# Polarisation factor of multilayer coupling

## Statement

A plane wave of vacuum wavenumber $k=2\pi/\lambda$ falls from vacuum on a periodic multilayer at the angle $\theta$ from the normal. Let $\kappa_s$ and $\kappa_p$ be the coefficients that couple the incident to the reflected wave. To first order in $\eta=\varepsilon-1$,

$$|\kappa_p|=|\cos 2\theta|\,|\kappa_s| .$$

Three consequences hold to leading order:

1. Without absorption, the p stop band is narrower than the s stop band by the factor $|\cos2\theta|$.
2. In the thin-stack limit, $R_p/R_s=\cos^2 2\theta$ wherever the first-order $R_s$ is nonzero.
3. At $\theta=45^\circ$ the first-order p reflection vanishes. Terms of higher order in $\eta$ can remain.

## Premises and conventions

- The layers are isotropic and nonmagnetic, with relative permittivity $\varepsilon(z)=1+\eta(z)$. They fill $0<z<L=N\Lambda$, where $\Lambda$ is the period. Vacuum lies on both sides.
- The time factor is $e^{-i\omega t}$, so absorption means $\operatorname{Im}\varepsilon>0$. The $z$ axis points into the stack.
- The plane of incidence is $xz$, with $k_x=k\sin\theta$ and $q=k\cos\theta$. The angle $\theta<90^\circ$ is fixed and measured in vacuum.
- The contrast is weak: $\hat\eta=\max|\eta|\to0$ at fixed layer proportions, while $N\hat\eta$ stays bounded.
- The Fourier convention is $\eta(z)=\sum_m\eta_m e^{imGz}$ with $G=2\pi/\Lambda$.
- Near the Bragg order $m\ge1$, the detuning $\delta=q-mG/2$ is of order $k\hat\eta$.

## Proof

### Step 1: amplitude equations for s polarisation

The field $E_y=E(z)e^{ik_xx}$ obeys $E''+(k^2\varepsilon-k_x^2)E=0$, hence $E''+q^2E=-k^2\eta E$. Define $a$ and $b$ by

$$E=ae^{iqz}+be^{-iqz},\qquad E'=iq\,(ae^{iqz}-be^{-iqz}).$$

Differentiating the first relation and comparing it with the second gives $a'e^{iqz}+b'e^{-iqz}=0$. The wave equation gives $iq(a'e^{iqz}-b'e^{-iqz})=-k^2\eta E$. Solving this pair yields

$$a'=\frac{ik^2\eta}{2q}\left(a+b\,e^{-2iqz}\right),\qquad b'=-\frac{ik^2\eta}{2q}\left(a\,e^{2iqz}+b\right).$$

### Step 2: amplitude equations for p polarisation

The field $H_y=H(z)e^{ik_xx}$ obeys

$$\left(\frac{H'}{\varepsilon}\right)'+\left(k^2-\frac{k_x^2}{\varepsilon}\right)H=0 .$$

Both $H$ and $D=H'/\varepsilon$ are continuous at interfaces. Here $D$ is an auxiliary function, not the electric displacement. They satisfy

$$H'-D=\eta D,\qquad D'+q^2H=-k_x^2\frac{\eta}{1+\eta}H .$$

Set $H=ae^{iqz}+be^{-iqz}$ and $D=iq(ae^{iqz}-be^{-iqz})$. Then

$$a'e^{iqz}+b'e^{-iqz}=\eta D,\qquad iq(a'e^{iqz}-b'e^{-iqz})=-k_x^2\frac{\eta}{1+\eta}H .$$

Replace $\eta/(1+\eta)$ by $\eta$, which omits terms of order $\eta^2$, and solve:

$$a'=\frac{i\eta}{2q}\left[(q^2+k_x^2)a-(q^2-k_x^2)b\,e^{-2iqz}\right],$$

$$b'=\frac{i\eta}{2q}\left[(q^2-k_x^2)a\,e^{2iqz}-(q^2+k_x^2)b\right].$$

Since $q^2+k_x^2=k^2$ and $q^2-k_x^2=k^2\cos2\theta$, both polarisations share one form:

$$a'=\frac{ik\eta}{2\cos\theta}\left(a+\sigma b\,e^{-2iqz}\right),\qquad b'=-\frac{ik\eta}{2\cos\theta}\left(\sigma a\,e^{2iqz}+b\right),$$

$$\sigma_s=1,\qquad \sigma_p=-\cos2\theta .$$

The factor $\sigma$ multiplies the terms that exchange the two waves. The terms that change the phase or attenuate each wave are equal for s and p.

### Step 3: averaging over a period

Put $A=ae^{i\delta z}$ and $B=be^{-i\delta z}$. Because $2q=mG+2\delta$, the equations become

$$A'=i\delta A+\frac{ik\eta}{2\cos\theta}\left(A+\sigma Be^{-imGz}\right),$$

$$B'=-i\delta B-\frac{ik\eta}{2\cos\theta}\left(\sigma Ae^{imGz}+B\right).$$

Their coefficients have period $\Lambda$ and are of order $k\hat\eta$. The first-order averaging theorem for periodic linear systems therefore permits replacing them by their period means, with an amplitude error of order $\hat\eta$ over the stated length. The omitted $\eta^2$ terms also accumulate to order $\hat\eta$. With

$$\mu=\frac{k\eta_0}{2\cos\theta},\qquad \kappa_\pm=\frac{k\eta_{\pm m}}{2\cos\theta},\qquad \Delta=\delta+\mu,$$

the averaged equations are

$$A'=i\Delta A+i\sigma\kappa_+B,\qquad B'=-i\sigma\kappa_-A-i\Delta B .$$

The coupling coefficients are $\sigma\kappa_\pm$. Their moduli for p and s differ by $|\sigma_p|=|\cos2\theta|$, which proves the main statement.

### Step 4: reflectance and stop band

The coefficient matrix of the averaged equations has the square $S^2$ times the unit matrix, where $S^2=\sigma^2\kappa_+\kappa_--\Delta^2$. Its exponential is thus $\cosh(SL)$ times the unit matrix plus $\sinh(SL)/S$ times the matrix itself. No wave enters from behind, so $B(L)=0$. For a nonzero denominator,

$$r=\frac{B(0)}{A(0)}=\frac{i\sigma\kappa_-\sinh SL}{S\cosh SL-i\Delta\sinh SL},\qquad R=|r|^2 .$$

At $S=0$ the expression is taken by continuity.

For real $\varepsilon$, $\kappa_-=\kappa_+^*$ and $\Delta$ is real. The envelope is evanescent when $S^2>0$, that is, when

$$|\Delta|<|\sigma||\kappa_+| .$$

The full width in $\Delta$ is $2|\sigma||\kappa_+|$, which proves consequence 1. At fixed angle, and with $k\,d\eta/dk$ of order $\hat\eta$, the leading change of $\Delta$ is $\cos\theta\,dk$. The relative wavelength width is therefore

$$\frac{\Delta\lambda}{\lambda}=\frac{|\sigma|\,|\eta_m|}{\cos^2\theta}.$$

At the band centre $\Delta=0$, $R=\tanh^2(|\sigma\kappa_+|L)$. For $\kappa_+\ne0$ and $0<|\cos2\theta|<1$, the concavity and monotonic growth of $\tanh$ on positive arguments give

$$\cos^22\theta<\frac{R_p}{R_s}<1 .$$

The squared polarisation factor is thus the thin-stack ratio, while the ratio tends to 1 as $|\sigma_p\kappa_+|L\to\infty$.

The thin-stack ratio $\cos^22\theta$ is compared here with the band-centre ratios $R_p/R_s$ of stacks without absorption, with $|\kappa_+|L$ held at 1 and at 3 while the angle varies. All three curves fall to zero at 45°, but the dip becomes narrower as $|\kappa_+|L$ grows, and the ratio stays close to 1 over a wider range of angles.

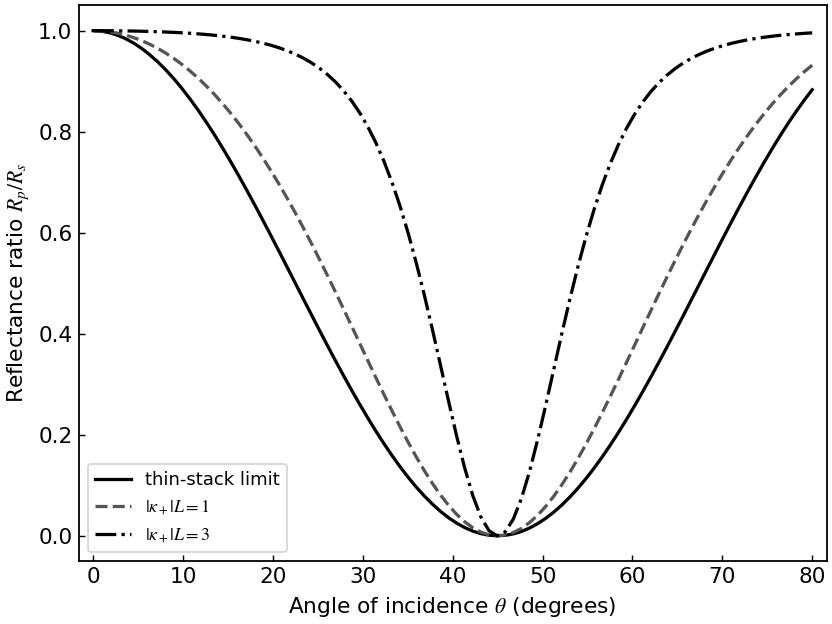

### Step 5: thin stack and 45 degrees

Now let $\hat\eta\to0$ at fixed $L$. To zeroth order, $a$ keeps its incident value $a(0)$ and $b$ vanishes, which suffices on the right-hand side for $b$ to first order. Integrating the unaveraged equation for $b$ with $b(L)=0$ gives

$$r=\frac{i\sigma k}{2\cos\theta}\int_0^L\eta(z)e^{2iqz}\,dz .$$

The integral is the same for both polarisations. Where it is nonzero, $R_p/R_s=\sigma_p^2=\cos^22\theta$, including at the peaks. This proves consequence 2. At $45^\circ$, $\sigma_p=0$ and the first-order p amplitude vanishes, which proves consequence 3.

## Numerical illustration: model Mo/Si fold mirror

Take $\theta=$ 20° and a vacuum wavelength of 13.5 nm. The optical parameters are assumed. The Mo-like layer has $\operatorname{Re}\eta=$ −0.15 and $\operatorname{Im}\eta=$ 0.012. The Si-like layer has $\operatorname{Re}\eta=0$ and $\operatorname{Im}\eta=$ 0.004. The Mo-like layer fills an assumed fraction $f=$ 0.4 of each period. The results belong to this model and use the first-order formulas.

For two layers and $m=1$,

$$\eta_0=f\eta_{\rm Mo}+(1-f)\eta_{\rm Si},\qquad |\eta_{\pm1}|=|\eta_{\rm Mo}-\eta_{\rm Si}|\frac{\sin\pi f}{\pi},$$

$$\kappa_+\kappa_-=\left[\frac{k(\eta_{\rm Mo}-\eta_{\rm Si})\sin\pi f}{2\pi\cos\theta}\right]^2 .$$

The condition $\operatorname{Re}\Delta=0$ fixes the period:

$$\Lambda=\frac{\lambda}{2\left[\cos\theta+\operatorname{Re}\eta_0/(2\cos\theta)\right]},$$

which is 7.44 nm. The polarisation factor is $|\cos2\theta|=$ 0.766, and its square is 0.587.

With the imaginary parts set to zero, the stop bands are 0.694 nm wide for s and 0.532 nm wide for p.

With absorption restored, the reflectance formula of Step 4 gives at $\operatorname{Re}\Delta=0$:

| Periods | $R_s$ | $R_p$ | $R_p/R_s$ |
|---|---|---|---|
| 4 | 0.0943 | 0.0569 | 0.604 |
| 40 | 0.727 | 0.652 | 0.897 |

The ratio for the thinner stack exceeds $\cos^22\theta$ by 2.8 percent. The thicker stack has a ratio nearer to 1, although its coupling coefficients differ by the same factor $|\cos2\theta|$.